Spreading of a trapped packet by its own repulsion

Lecturer: A strip of electrons trapped in a nitride layer can widen without losing one electron, because the electrons push each other outward along the layer. We'll derive how fast. Let q > 0 be the elementary charge, so each electron carries −q. Let x run along the layer across the strip, and let nothing vary along the strip. Then n(x, t) is the number of electrons per area, and N = ∫ n dx is their number per unit width.

Student: Every electron repels every other one. Doesn't that give an integral over the whole packet?

Lecturer: In general it does. The first problem shows when nearby electrodes turn it into a local relation.

PROBLEM 1. The local potential

The electrons form a thin sheet at z = 0. A gate lies at z = d₁ and a conducting substrate at z = −d₂, both held at fixed potentials. The insulator has permittivity ε throughout. Find the potential energy of an electron in the sheet when n varies slowly along x, and find the first correction.

Solution

Lecturer: The electrode biases by themselves give the sheet a potential that doesn't depend on x. They exert no force along the layer, so take φ to be the part caused by the packet. It vanishes on both electrodes.

For slow variation the field is vertical. Above the sheet it is φ/d₁, and below it is −φ/d₂, counted positive upward. Gauss's law for the sheet charge −qn gives

ε φ/d₁ + ε φ/d₂ = −qn.

Hence

φ = −qn/C, with C = ε(1/d₁ + 1/d₂).

The potential energy of an electron is U = −qφ = q²n/C, apart from a constant.

Student: "Slow" compared with what?

Lecturer: Take one wave, n = n_k cos kx. The potential above the sheet is

φ_k cos kx · sinh[k(d₁ − z)]/sinh(kd₁),

and below it is

φ_k cos kx · sinh[k(d₂ + z)]/sinh(kd₂).

Both satisfy Laplace's equation, vanish on their electrode and agree at the sheet. Gauss's law now reads

εk[coth(kd₁) + coth(kd₂)] φ_k = −q n_k.

For small y, coth y = 1/y + y/3 + …, so

C(1 + k²d₁d₂/3 + …) φ_k = −q n_k.

When kd₁ and kd₂ are both small against 1, the local relation holds, and the first correction reduces the size of φ_k by the fraction k²d₁d₂/3.

PROBLEM 2. The equation of motion

The mean drift velocity of the electrons, with the time spent in traps included, is μ/q times the force. Take μ to be constant, neglect diffusion for now, and let no electron enter or leave the layer. Find the equation for n.

Solution

Lecturer: The force along x is −∂U/∂x = −(q²/C) ∂n/∂x. The drift velocity is therefore

v = −K ∂n/∂x, with K = qμ/C.

The flux is J = nv = −K n ∂n/∂x. Conservation, ∂n/∂t = −∂J/∂x, gives

∂n/∂t = K ∂/∂x (n ∂n/∂x).

Student: The electrons are negative. Shouldn't a sign flip somewhere?

Lecturer: It flips twice. The packet makes the potential negative, and the charge that feels this potential is negative too. U is largest where n is largest, and the force points down the slope of n. Holes would give the same equation.

Student: Then this is the diffusion equation with diffusivity Kn. Why shouldn't the width grow as √t, as it does in diffusion?

Lecturer: Because that diffusivity falls as the packet thins. With a width X, the density scales as N/X. A diffusive estimate then reads X² ~ (KN/X)t, so X³ ~ KNt. The power is one third. The next problem supplies the factor.

PROBLEM 3. The shape and the half-width

Find a symmetric packet that keeps its shape while it widens, with n = 0 for |x| > X(t). Determine the shape and X(t).

Solution

Lecturer: Write n = (N/X) f(ξ) with ξ = x/X. The prefactor keeps the number of electrons fixed if ∫ f dξ = 1. Differentiation gives

∂n/∂t = −(N/X²)(dX/dt) (ξf)′,
K ∂/∂x (n ∂n/∂x) = (KN²/X⁴) (f f′)′.

Equate the two and collect the factors that depend on time:

−[X²(dX/dt)/(KN)] (ξf)′ = (f f′)′.

The bracket depends on t alone, while the functions of f depend on ξ alone. The bracket is therefore a constant, κ. One integration gives

f f′ + κξf = constant.

At ξ = 0 symmetry requires f′ = 0, so the constant is zero. Where f > 0 we may divide by f:

f′ = −κξ.

With f = 0 at ξ = 1, this gives f = (κ/2)(1 − ξ²). Its integral from −1 to 1 is 2κ/3, which has to equal 1. So κ = 3/2, and

n(x, t) = (3N/4X)(1 − x²/X²) for |x| < X.

The half-width follows from X² dX/dt = 3KN/2. If X = X₀ at t = 0,

X³ = X₀³ + (9/2)KNt.

Student: The slope of n jumps at the edge. Does the equation survive there?

Lecturer: Its conservation form does. The flux is −K n ∂n/∂x. Just inside the edge n goes to zero while the slope stays finite, so the flux goes to zero and matches the zero flux outside. No electrons are lost at the edge.

Student: But if the flux is zero at the edge, how can the edge move?

Lecturer: The flux is density times velocity, and it's the density that vanishes. The velocity inside is

v = −K ∂n/∂x = (3KN/2X³) x.

At x = X it equals 3KN/(2X²), which is dX/dt. The edge moves with the electrons. Since v is proportional to x, all distances inside the packet stretch by the same factor, and a parabola stays a parabola.

PROBLEM 4. Forgetting the start

Find the time after which the initial half-width X₀ matters little, and give the late laws for the half-width and the peak density.

Solution

Lecturer: Define

t₀ = 2X₀³/(9KN).

Then X = X₀(1 + t/t₀)^(1/3). For t much larger than t₀ this becomes

X = (9NKt/2)^(1/3).

The peak density is 3N/(4X), which becomes

n_peak = [3N²/(32Kt)]^(1/3).

It falls as t^(−1/3). For a packet that starts as a line of zero width, X₀ = 0 and both laws hold from the start.

Student: You chose a parabola at t = 0. An injector needn't be so obliging.

Lecturer: Our equation is the porous-medium equation, ∂n/∂t = (K/2) ∂²(n²)/∂x². A theorem covers its solutions on the whole line. Let the initial density be nonnegative and have a finite integral N. Then the integral of |n − n_B| over x tends to zero as t → ∞, where n_B is the parabola with the same N and X₀ = 0. The initial shape is forgotten, while N is kept.

PROBLEM 5. The claim of diffusion

Restore diffusion with diffusivity D, and let the Einstein relation D = μk_BT/q hold. Compare what diffusion and repulsion contribute to the widening of the parabola.

Solution

Lecturer: The equation becomes

∂n/∂t = ∂²/∂x² (Kn²/2 + Dn).

Multiply by x² and integrate over x. For a smooth density that vanishes fast enough at large |x|, two integrations by parts give

d/dt ∫ x²n dx = K ∫ n² dx + 2DN.

The first term on the right is repulsion and the second is diffusion. For the parabola ∫ n² dx = 3N²/(5X). The ratio of the diffusion term to the repulsion term is

r = 10DX/(3KN) = 10Ck_BT X/(3q²N).

Student: The mobility has dropped out?

Lecturer: Yes, because D and K are both proportional to it. A slower packet takes longer to reach a given width, but r at that width is the same. Since r grows with X, repulsion has its largest lead while the packet is narrow.

Student: And at the edge, where n is zero?

Lecturer: There diffusion wins. The two local fluxes are −Kn ∂n/∂x and −D ∂n/∂x, and they are equal at the density

n_D = D/K = Ck_BT/q².

On the parabola this density lies at |x|/X = √(1 − n_D/n_peak). Outside that point the drift solution misses the larger flux. Drift dominates the bulk of the packet when n_peak is much larger than n_D.

PROBLEM 6. A narrow packet in a planar test nitride

Localised injection has left a strip of electrons in a planar nitride between a gate and a conducting substrate. Treat it as a model system at 300 K. The assumed relative permittivity is 3.9, and the assumed distances are d₁ = 8 nm and d₂ = 5 nm. The strip holds an assumed N = 8 electrons per nm of width and starts as a parabola with an assumed half-width X₀ = 60 nm. The assumed mobility is μ = 10⁻¹⁶ cm²/(V s). Find the spreading, and find when half of the electrons have left the original strip |x| < X₀.

Solution

Lecturer: Start with the constants of the model:

C = 1.12 µF/cm²
K = 1.43 × 10⁻²⁹ cm⁴/s
t₀ = 4.20 × 10⁴ s

The initial peak density is 1.00 × 10¹³ cm⁻². It lowers the potential at the centre by qn/C = 1.43 V.

Student: Is the packet wide enough for the local relation?

Lecturer: Problem 1 gives the first correction: n is replaced by n + (d₁d₂/3) ∂²n/∂x². At the centre of the parabola its size relative to n is 2d₁d₂/(3X²). At the start this is 0.00741, and it shrinks as X grows. The expansion requires a smooth density, so it doesn't apply at the kink of the edge. There the model takes the local relation as a premise.

Now the share of electrons still inside the original strip. With s = X₀/X, integration of the parabola from −X₀ to X₀ gives

P = (3s − s³)/2.

The results are:

After 10⁴ s: X = 64.4 nm, n_peak = 9.31 × 10¹² cm⁻², P = 0.993
After 10⁵ s: X = 90.0 nm, n_peak = 6.66 × 10¹² cm⁻², P = 0.852
After 10⁶ s: X = 175 nm, n_peak = 3.43 × 10¹² cm⁻², P = 0.494

Student: What does the formula without X₀ give at the last time?

Lecturer: (9NKt/2)^(1/3) = 173 nm. The difference from the tabulated value is the remaining trace of the initial width.

For the half-way time set P = 1/2. This gives

s³ − 3s + 1 = 0.

P rises steadily for 0 < s < 1, from 0 to 1, so there is one root in that range. Put s = 2 cos θ. The equation becomes 2 cos 3θ = −1, and the root between 0 and 1 is

s = 2 sin(π/18) = 0.347.

The time follows from X₀/X = s:

t_half = t₀(1/s³ − 1) = 9.61 × 10⁵ s.

Student: Half of the electrons are gone, then?

Lecturer: Half have left the original strip, and none has left the nitride. N is the same as at the start. A reading that counts the electrons in the original strip alone would show a loss of one half.

Position x runs across the strip in this plot of the drift solution n(x, t) at t = 0, 10⁵ s and 10⁶ s, with N = 8 electrons per nm, X₀ = 60 nm and K = 1.43 × 10⁻²⁹ cm⁴/s held fixed. The peak sinks and the edges move out past the lines at ±X₀, while the area under each curve remains N.

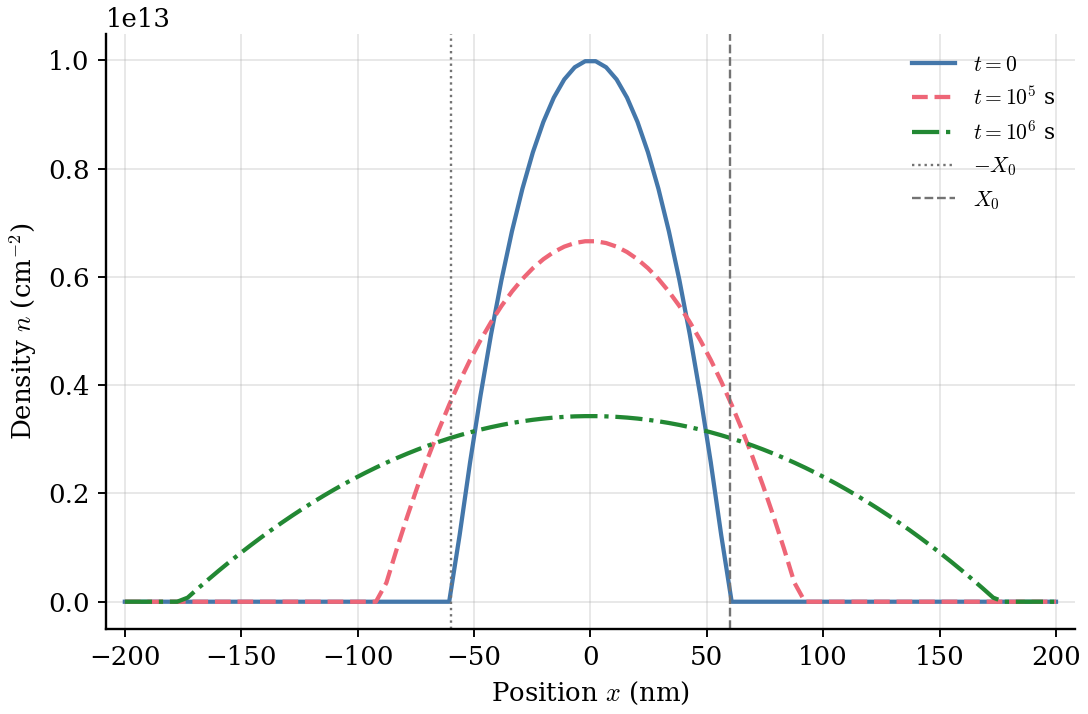

Student: Has diffusion caught up by the last time in your list?

Lecturer: At that time n_peak is 18.9 times n_D, and r = 0.132. Diffusion contributes less than one fifth of what repulsion contributes to the growth of ∫ x²n dx on the parabola. Since r grows with X, the ratio was smaller at all earlier times. The local fluxes are equal at |x|/X = 0.973, so the parabola describes drift inside that point, while its sharp edge belongs to the model without diffusion.

Student: And if the injection had left twice as many electrons, with the same X₀?

Lecturer: K stays the same and t₀ is halved, so t_half is halved too: 4.81 × 10⁵ s. The larger packet spreads sooner because it pushes harder. In the late law, doubling N multiplies the half-width at a given time by the cube root of 2. The peak density, which varies as N^(2/3), is multiplied by the cube root of 4.